# Reflected second harmonic from GaAs(001): why the envelope equation misses it

**Setting.** Light of vacuum wavelength 1064 nm falls from vacuum on a GaAs half-space $z>0$, and its harmonic has wavelength 532 nm. The axes $x,y,z$ lie along the cubic axes. The incident light is p-polarised in the $xz$ plane, at angle $\theta$ to the normal.

The photon energies are 1.17 eV and 2.33 eV. The gap of 1.42 eV (300 K, compiled value, Wing 2021) lies between them. The model therefore takes a real index $n_S$ for the fundamental and a complex index $n_T$ for the harmonic.

**Conventions.** Fields are $\mathrm{Re}(E\,e^{-i\omega t})$, $\omega$ is the harmonic frequency and $k_0=\omega/c$. The common factor $e^{ik_0x\sin\theta}$ is left out. Normal wavevectors in units of $k_0$ are

$$q_R=\cos\theta,\quad q_S=\sqrt{n_S^2-\sin^2\theta},\quad q_T=\sqrt{n_T^2-\sin^2\theta},\quad \mathrm{Im}\,q_T>0.$$

**Source.** The premises are a non-magnetic crystal, an undepleted fundamental and a bulk dipole response. The zinc blende tensor, with $\chi=\chi_{xyz}$, then gives a polarisation along $y$ alone, of amplitude $P=\varepsilon_0\chi E_xE_z$, where $E_x,E_z$ are the fundamental fields inside. At normal incidence $E_z=0$ and this source vanishes, so the incidence must be oblique. The s-polarised harmonic obeys

$$E''+k_0^2q_T^2E=-\frac{k_0^2}{\varepsilon_0}P\,e^{ik_0q_Sz}.\tag{1}$$

## Wrong attempt: its result is false

Put $E=A(z)e^{ik_0q_Tz}$ into (1) and drop $A''$:

$$A'=\frac{ik_0P}{2\varepsilon_0q_T}e^{ik_0(q_S-q_T)z}.\tag{2}$$

No harmonic arrives from the vacuum, so set $A(0)=0$:

$$A=\frac{P}{2\varepsilon_0q_T(q_S-q_T)}\left[e^{ik_0(q_S-q_T)z}-1\right].$$

The tangential field is continuous, hence $E_R=A(0)=0$. **Wrong conclusion:** the surface reflects no harmonic.

## Symptom

Without a surface current the tangential magnetic field is continuous, and so is $E'$. The attempt has $E'=0$ in the vacuum, but just inside

$$E'(0^+)=A'(0)=\frac{ik_0P}{2\varepsilon_0q_T}\neq0.$$

## Faulty line

The fault is line (2), used as if it held the whole field. Split $E=F+B$ with

$$F'-ik_0q_TF=s,\qquad B'+ik_0q_TB=-s,\qquad s=\frac{ik_0P}{2\varepsilon_0q_T}e^{ik_0q_Sz}.$$

Together these two equations reproduce (1). With $F=Ae^{ik_0q_Tz}$ the first one is line (2). Dropping $A''$ has thus discarded $B$, the part that feeds the reflected wave.

## Mended derivation

Keep (1) in full. Its solution is a bound wave, driven by $P$, plus a free wave:

$$E=E_be^{ik_0q_Sz}+E_Te^{ik_0q_Tz},\qquad E_b=\frac{P}{\varepsilon_0(q_S^2-q_T^2)}.$$

No wave returns from depth. In the vacuum the field is $E_Re^{-ik_0q_Rz}$. Continuity of $E$ and $E'$ at $z=0$ requires

$$E_R=E_T+E_b,\qquad -q_RE_R=q_TE_T+q_SE_b.$$

Eliminating $E_T$ gives $-(q_T+q_R)E_R=(q_S-q_T)E_b$, so

$$\boxed{E_R=-\frac{P}{\varepsilon_0(q_T+q_S)(q_T+q_R)}}$$

The discarded part gives the same answer. Its driven solution has $B(0)=-P/[2\varepsilon_0q_T(q_S+q_T)]$, and the factor $2q_T/(q_T+q_R)$ for transmission into the vacuum turns this into $E_R$.

For a crystal face with a tangential source at normal incidence, each $q$ becomes the corresponding index $n$.

## Size of the error

Take $\theta=$ 45° and the assumed values $n_S=$ 3.5, $n_T=$ 4.1 + 0.3$\,i$ and $\chi=$ 0.3 nm/V. The free harmonic's intensity then falls by a factor $e$ over a depth of 139 nm.

With $\cos\theta_S=q_S/n_S$ and $\sin\theta_S=\sin\theta/n_S$, the fundamental inside gives

$$|P|=\varepsilon_0\chi E_0^2t^2\sin\theta_S\cos\theta_S,\qquad t=\frac{2\cos\theta}{n_S\cos\theta+\cos\theta_S}.$$

For an incident intensity $\tfrac12\varepsilon_0cE_0^2=$ 10⁷ W/cm²:

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $\lvert E_R\rvert$ (V/m) | 0 | 21.1 |
| Reflected intensity (W/m²) | 0 | 0.591 |
| Photons per pulse | 0 | 1.58 × 10⁴ |

The last row is for a flat pulse of 10 ns and a beam cross-section of 0.01 cm². The error is the whole reflected signal.

The plot below shows the harmonic field amplitude $|E|$ inside the crystal against depth for both derivations, with $\theta=$ 45°, an incident intensity of 10⁷ W/cm² and the same assumed $n_S$, $n_T$ and $\chi$. Deeper in the crystal the two curves run close together, but at the surface the wrong attempt starts from zero, while the mended field starts from $|E_R|=$ 21.1 V/m.

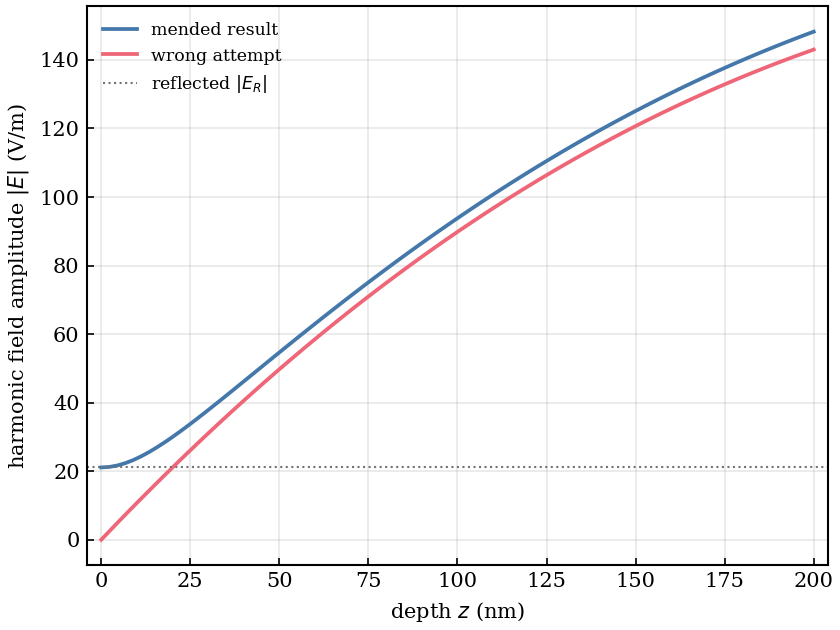

## The same two waves in a transparent slab

Let $q_T$ be real, the slab thickness $L$ and $|q_S-q_T|\ll q_T$. Leave out waves reflected at the exit face. Since $E_R/E_b=(q_T-q_S)/(q_T+q_R)$ is small, $E_T\approx-E_b$. At fixed $P$ and fixed exit transmission, the transmitted intensity is

$$I\propto\left|E_b\right|^2\left|e^{ik_0q_SL}-e^{ik_0q_TL}\right|^2\propto\frac{\sin^2\psi}{(n_T^2-n_S^2)^2},\qquad \psi=\frac{2\pi L}{\lambda}(q_S-q_T),$$

where $\lambda$ is the fundamental's vacuum wavelength. Turning the slab changes $\psi$ and produces the Maker fringes. In the opaque crystal the free wave dies out with depth, and with it the interference.